# Why the field expansion of the energy is asymptotic

## 1. Premises

Model the outer electron of H⁻ as a nonrelativistic particle of mass $m$ and charge $-e$ on a line, bound to a fixed, unpolarizable core by the potential $-(\hbar^2\kappa/m)\,\delta(x)$. A static uniform field of strength $\mathcal E$ points along $-x$. With lengths in units of $1/\kappa$ and energies in units of $\hbar^2\kappa^2/m$,

$$H=-\frac12\frac{d^2}{dx^2}-\delta(x)-Fx,\qquad F=\frac{me\mathcal E}{\hbar^2\kappa^3}.$$

Integrating the Schrödinger equation across the origin gives the jump condition $\psi'(0^+)-\psi'(0^-)=-2\psi(0)$. At $F=0$ the bound state is $e^{-|x|}$ with $E=-1/2$, so the binding energy in ordinary units is $B=\hbar^2\kappa^2/2m$.

For $F>0$ the potential falls without bound on the right. We define the level by the solution that decays on the left, is outgoing on the right, and has $E\to-1/2$ as $F\to0$. Write $E=E_r-i\Gamma/2$. With time dependence $e^{-iE\tau}$, the probability density decays at the rate $\Gamma$, the width.

Let $S_N=\sum_{M<N}E_MF^M$, so that $N$ is the first omitted order. The series is *asymptotic* if $E-S_N=O(F^N)$ as $F\to0$ for each fixed $N$. It is *convergent* if $S_N$ has a limit as $N\to\infty$ at fixed $F$.

## 2. The eigenvalue condition

> **Predict.** Which functions solve the equation on either side of the well?

The substitution $\xi=-(2F)^{1/3}(x+E/F)$ gives Airy's equation, $d^2\psi/d\xi^2=\xi\psi$. The solution that decays on the left is $\mathrm{Ai}(\xi)$. On the right we need

$$\mathrm{Ci}(\xi)=\mathrm{Bi}(\xi)+i\,\mathrm{Ai}(\xi)=2e^{i\pi/6}\mathrm{Ai}(\omega\xi),\qquad\omega=e^{2\pi i/3},$$

whose phase at large $x$, $\frac23|\xi|^{3/2}+\pi/4$, grows with $x$ and so describes an outgoing wave.

Put $E=-k^2/2$. The origin then lies at $\xi=z=k^2/(2F)^{2/3}$. The continuous solution is $\mathrm{Ai}(\xi)\mathrm{Ci}(z)$ on the left and $\mathrm{Ci}(\xi)\mathrm{Ai}(z)$ on the right. Since the Wronskian of $\mathrm{Ai}$ and $\mathrm{Ci}$ is $1/\pi$, the slope jumps by $-(2F)^{1/3}/\pi$. With $(2F)^{1/3}=k/\sqrt z$, the jump condition becomes

$$k=Q(z),\qquad Q(z)=2\pi\sqrt z\,\mathrm{Ai}(z)\,\mathrm{Ci}(z).\tag{1}$$

## 3. The series

For large $|z|$ in any closed sector inside $|\arg z|<\pi$,

$$\mathrm{Ai}(z)\sim\frac{e^{-\zeta}}{2\sqrt\pi\,z^{1/4}}\left(1-\frac{5}{72\zeta}+\dots\right),\qquad\zeta=\frac23z^{3/2}=\frac{k^3}{3F}.\tag{2}$$

> **Predict.** What happens to the exponentials in the product $\mathrm{Ai}(z)\mathrm{Ai}(\omega z)$?

Allow complex fields with $0\le\arg F\le\pi$, and keep $k$ in a small disc about 1. Both $|\arg z|$ and $|\arg\omega z|$ are then at most $2\pi/3$ plus a small margin, so (2) applies to both factors, and continues to apply in a slightly wider sector of $F$. Replacing $z$ by $\omega z$ reverses the sign of $\zeta$. The exponentials cancel and the remaining series is even in $1/\zeta$:

$$Q\sim P(w)=\sum_{n\ge0}p_nw^n,\qquad w=\frac1{4z^3}=\frac{F^2}{k^6},\qquad p_0=1.$$

A product $Y$ of two solutions of Airy's equation obeys $Y'''=4zY'+2Y$. Inserting $Y=z^{-1/2}P$ and matching powers gives

$$p_{n+1}=\frac{(6n+1)(6n+3)(6n+5)}{24(n+1)}\,p_n,\qquad p_1=\frac58,\quad p_2=\frac{1155}{128}.$$

Because $Q=1+O(F^2)$ and $\partial Q/\partial k=O(F^2)$, the map $k\mapsto Q$ is a contraction of the disc for $|F|$ up to some $F_0>0$. Equation (1) therefore has a unique root there, analytic in $F$ within the sector. Each iteration fixes one more power of $F^2$, so $E$ has an asymptotic series with real coefficients and no odd orders. Such a series can be differentiated inside its sector, so $N!\,E_N$ is the limit of $d^NE/dF^N$ as $F\to0$.

As formal series, $F^2=wP^6$ and $E=-P^2/2$. With $[w^n]$ denoting the coefficient of $w^n$, Lagrange's inversion theorem gives, for $n\ge1$,

$$E_{2n}=-\frac1n[w^{n-1}]\,P^{1-6n}P'=\frac{[w^n]\,P^{2-6n}}{6n-2}.\tag{3}$$

Thus $E_2=-p_1$, $E_4=-p_2+\frac{11}2p_1^2$, and

$$E\sim-\frac12-\frac58F^2-\frac{55}8F^4-\dots$$

## 4. The width

> **Predict.** Every coefficient is real. How small must $\Gamma$ be?

It must vanish faster than every power of $F$. To find it, take $F>0$, write $k=k_r+ik_i$, and linearize (1) in $k_i$. The part $2\pi\sqrt z\,\mathrm{Ai}\,\mathrm{Bi}$ of $Q$ is real for real $k$ and has slope $O(F^2)$. The part $2\pi i\sqrt z\,\mathrm{Ai}^2$ follows from (2). The imaginary part of (1) is therefore

$$k_i\,[1+O(F^2)]=\frac12e^{-2k_r^3/(3F)}\left[1-\frac{5F}{12}+O(F^2)\right].$$

Since $k_r^3=1+\frac{15}8F^2+O(F^4)$, the exponential supplies a further factor $1-5F/4+O(F^2)$. With $\Gamma=2k_rk_i$,

$$\Gamma(F)=e^{-2/(3F)}\left[1-\frac{5F}3+O(F^2)\right].\tag{4}$$

## 5. The dispersion relation

> **Predict.** How can a quantity that is missing from every order determine the coefficients?

It is the discontinuity of an analytic function. The replacement $F\to-F^*$, $k\to k^*$ sends $z$ to $(\omega z)^*$ and $\omega z$ to $z^*$, which turns $Q$ into $Q^*$. Uniqueness of the root then gives $E(-F^*)=E(F)^*$.

The variable $F^2$ maps the upper half of the disc $|F|<F_0$ onto a disc cut along the positive real axis. The energy is $E_r-i\Gamma/2$ on the upper edge and $E_r+i\Gamma/2$ on the lower edge, a discontinuity of $-i\Gamma$.

Apply Cauchy's formula to a contour that runs out along the upper edge, round the circle and back along the lower edge. The origin contributes nothing because $E$ is bounded. Writing the integration variable on the cut as $s^2$,

$$E(F)=-\frac1\pi\int_0^{F_0}\frac{s\,\Gamma(s)}{s^2-F^2}\,ds+C(F^2).\tag{5}$$

The circle term $C$ is analytic for $|F|<F_0$, and its coefficient of $F^N$ is $O(F_0^{-N})$. From here on $N$ and $M$ are even. Insert the finite geometric sum

$$\frac{s}{s^2-F^2}=\sum_{M<N}\frac{F^M}{s^{M+1}}+\left(\frac Fs\right)^N\frac{s}{s^2-F^2}.\tag{6}$$

By (4) every integral converges at $s=0$, and for imaginary $F$ the last term contributes $O(F^N)$. Asymptotic coefficients are unique, so

$$E_N=-\frac1\pi\int_0^{F_0}\frac{\Gamma(s)}{s^{N+1}}\,ds+O(F_0^{-N}).\tag{7}$$

## 6. Large orders

> **Predict.** Do weak or strong fields control (7) at large $N$?

Weak fields do, because $e^{-2/(3s)}s^{-N-1}$ peaks at $s=2/[3(N+1)]$. Substitute $t=2/(3s)$ and use (4):

$$E_N=-\frac1\pi\left(\frac32\right)^N\int_{2/(3F_0)}^\infty t^{N-1}e^{-t}\left[1-\frac{10}{9t}+O(t^{-2})\right]dt+O(F_0^{-N}).$$

Extending the lower limit to zero changes the result by another $O(F_0^{-N})$, which a factorial outgrows. Euler's integral then gives

$$E_N=A_N\left[1-\frac{10}{9(N-1)}+O(N^{-2})\right],\qquad A_N=-\frac{(N-1)!}{\pi}\left(\frac32\right)^N.\tag{8}$$

Define $T=2/(3F)$. At large $N$ the ratio of successive terms is

$$\frac{E_{N+2}F^{N+2}}{E_NF^N}\simeq\frac{N(N+1)}{T^2}.$$

It grows without bound for every $F\ne0$, so **the radius of convergence is zero**.

> **Predict.** Take as premises that the hydrogen ground state obeys (7) and has the weak-field width $\Gamma\simeq(4/F)e^{-2/(3F)}$ in atomic units. What replaces $A_N$?

The extra factor $4/s=6t$ turns $t^{N-1}$ into $6t^N$. Hence for hydrogen $E_N\simeq-(6/\pi)\,N!\,(3/2)^N$ at large even $N$, and the radius of convergence is again zero.

## 7. Where to stop

> **Predict.** At which order are the terms smallest, and how do they compare with $\Gamma$?

The ratio of successive terms passes through 1 near $N=T$. Put $N=T+\nu$, with $T$ large and $\nu$ bounded. Stirling's formula and (4) give the smallest term:

$$|E_N|F^N\simeq\frac{(N-1)!}{\pi T^N}\simeq\Gamma\sqrt{\frac2{\pi T}}.\tag{9}$$

For hydrogen the term and the width both gain a factor $6T$ at leading order, so their ratio is the same.

To find the error of the delta-well sum, define $R_N=E_r-S_N$. Let $F$ approach the real axis in (5) and (6), where the real part becomes a principal value:

$$R_N=-\frac1\pi\,\mathrm{PV}\!\int_{2/(3F_0)}^\infty\frac{\Gamma(s)\,(t/T)^{N-1}}{T\,(1-t^2/T^2)}\,dt+O\!\left((F/F_0)^N\right).$$

For $N$ near $T$ the last term falls faster than $e^{-T}$ times any power of $F$. In the integral put $t=T+y$. The numerator confines $y$ to the order of $\sqrt T$, where

$$\Gamma(s)\left(\frac tT\right)^{N-1}\simeq\Gamma(F)\,e^{-y^2/2T}\left[1+\frac{(\nu-1)y}{T}+\frac{y^3}{3T^2}\right],$$

$$\frac1{T(1-t^2/T^2)}\simeq-\frac1{2y}\left(1-\frac y{2T}\right).$$

Terms odd in $y$ drop out of the principal value. The even terms left out, including those from the variation of the bracket in (4), are smaller by a factor of order $1/T$. What remains is a Gaussian integral:

$$R_N\simeq\frac{\Gamma}{2\pi}\int_{-\infty}^\infty e^{-y^2/2T}\left[\frac{\nu-3/2}{T}+\frac{y^2}{3T^2}\right]dy,$$

$$R_N=\frac{\Gamma}{\sqrt{2\pi T}}\left[N-T-\frac76+O(1/T)\right].\tag{10}$$

The high-order terms are all negative, so $R_N$ rises through zero as $N$ increases. At weak field **the best truncation is near $N=2/(3F)$**: to the order of (10), the first omitted order should be the even integer nearest $T+7/6$. Then $|R_N|$ is at most $\Gamma/\sqrt{2\pi T}$ at leading order, half the smallest term.

Since $S_N$ is real, the error in the complex energy is

$$|E-S_N|=\sqrt{R_N^2+\Gamma^2/4}\ \ge\ \Gamma/2.$$

By (10), **the least error tends to $\Gamma/2$** in ratio as $F\to0$.

## 8. Numerical illustration

Take an assumed binding energy $B$ = 0.75 eV for the model of H⁻, and a field of 4 × 10⁸ V/m. All results below are the model's. The length unit is 0.225 nm and the energy unit is $2B$ = 1.50 eV, so $F$ = 0.0601 and $T$ = 11.09.

> **Predict.** Which order should be the first one omitted?

Since $T+7/6$ = 12.26, equation (10) selects $N=12$.

Solving (1) numerically gives a level shift $E_r+1/2$ equivalent to −3.559 meV and a width of 0.0204 meV. The two terms of (4) give 0.0206 meV for the width. The table uses the root of (1) for $E_r$ and $\Gamma$, and (3) for the coefficients.

| $N$ | $E_N$ | $E_N/A_N$ | $\lvert E_N\rvert F^N/\Gamma$ | $R_N\sqrt{2\pi T}/\Gamma$ |
|---|---|---|---|---|
| 2 | −0.6250 | 0.873 | 166 | −1460 |
| 4 | −6.875 | 0.711 | 6.61 | −70.6 |
| 6 | −332.0 | 0.763 | 1.15 | −15.4 |
| 8 | −3.369 × 10⁴ | 0.819 | 0.422 | −5.80 |
| 10 | −5.733 × 10⁶ | 0.861 | 0.260 | −2.27 |
| 12 | −1.465 × 10⁹ | 0.889 | 0.240 | −0.104 |
| 14 | −5.254 × 10¹¹ | 0.908 | 0.311 | 1.90 |
| 16 | −2.520 × 10¹⁴ | 0.922 | 0.538 | 4.49 |
| 18 | −1.559 × 10¹⁷ | 0.932 | 1.20 | 8.98 |
| 20 | −1.209 × 10²⁰ | 0.939 | 3.37 | 19.0 |

For $E_{20}/A_{20}$, equation (8) predicts 0.942. The smallest term is that of order 12, for which (9) predicts 0.240 in units of $\Gamma$. For the last column at $N=10$, 12 and 14, equation (10) predicts -2.26, -0.26 and 1.74, up to its $O(1/T)$ term.

The best sum is $S_{12}$. It misses the real part of the energy by 2.5 × 10⁻⁴ meV and the complex energy by 0.500 $\Gamma$. The sum $S_{20}$ misses the real part by 0.0464 meV, more than the 0.0376 meV of the three-term sum $S_6=-\frac12-\frac58F^2-\frac{55}8F^4$.

The error of $S_N$, in units of $\Gamma$, is plotted against $N$ at $F$ = 0.0601, together with the large-order estimate $|A_N|F^N$ of the first omitted term. The error $|R_N|$ in the real part dips well below that term at $N=12$, the even order nearest $T+7/6$, and then grows again. The error in the complex energy has a much flatter minimum, because it cannot fall below $\Gamma/2$.

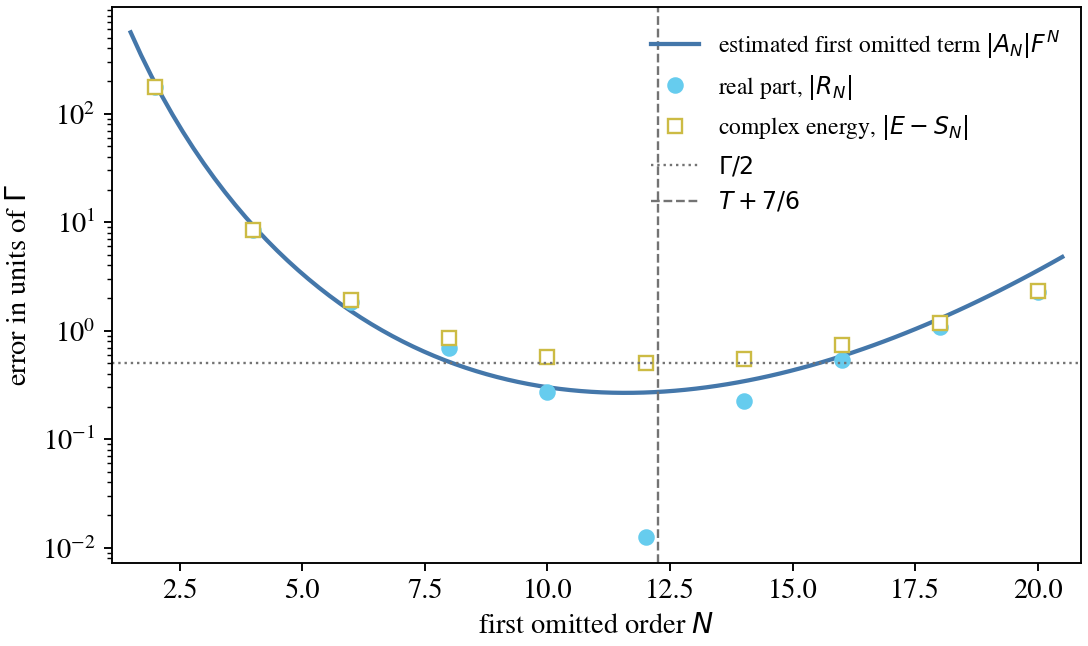

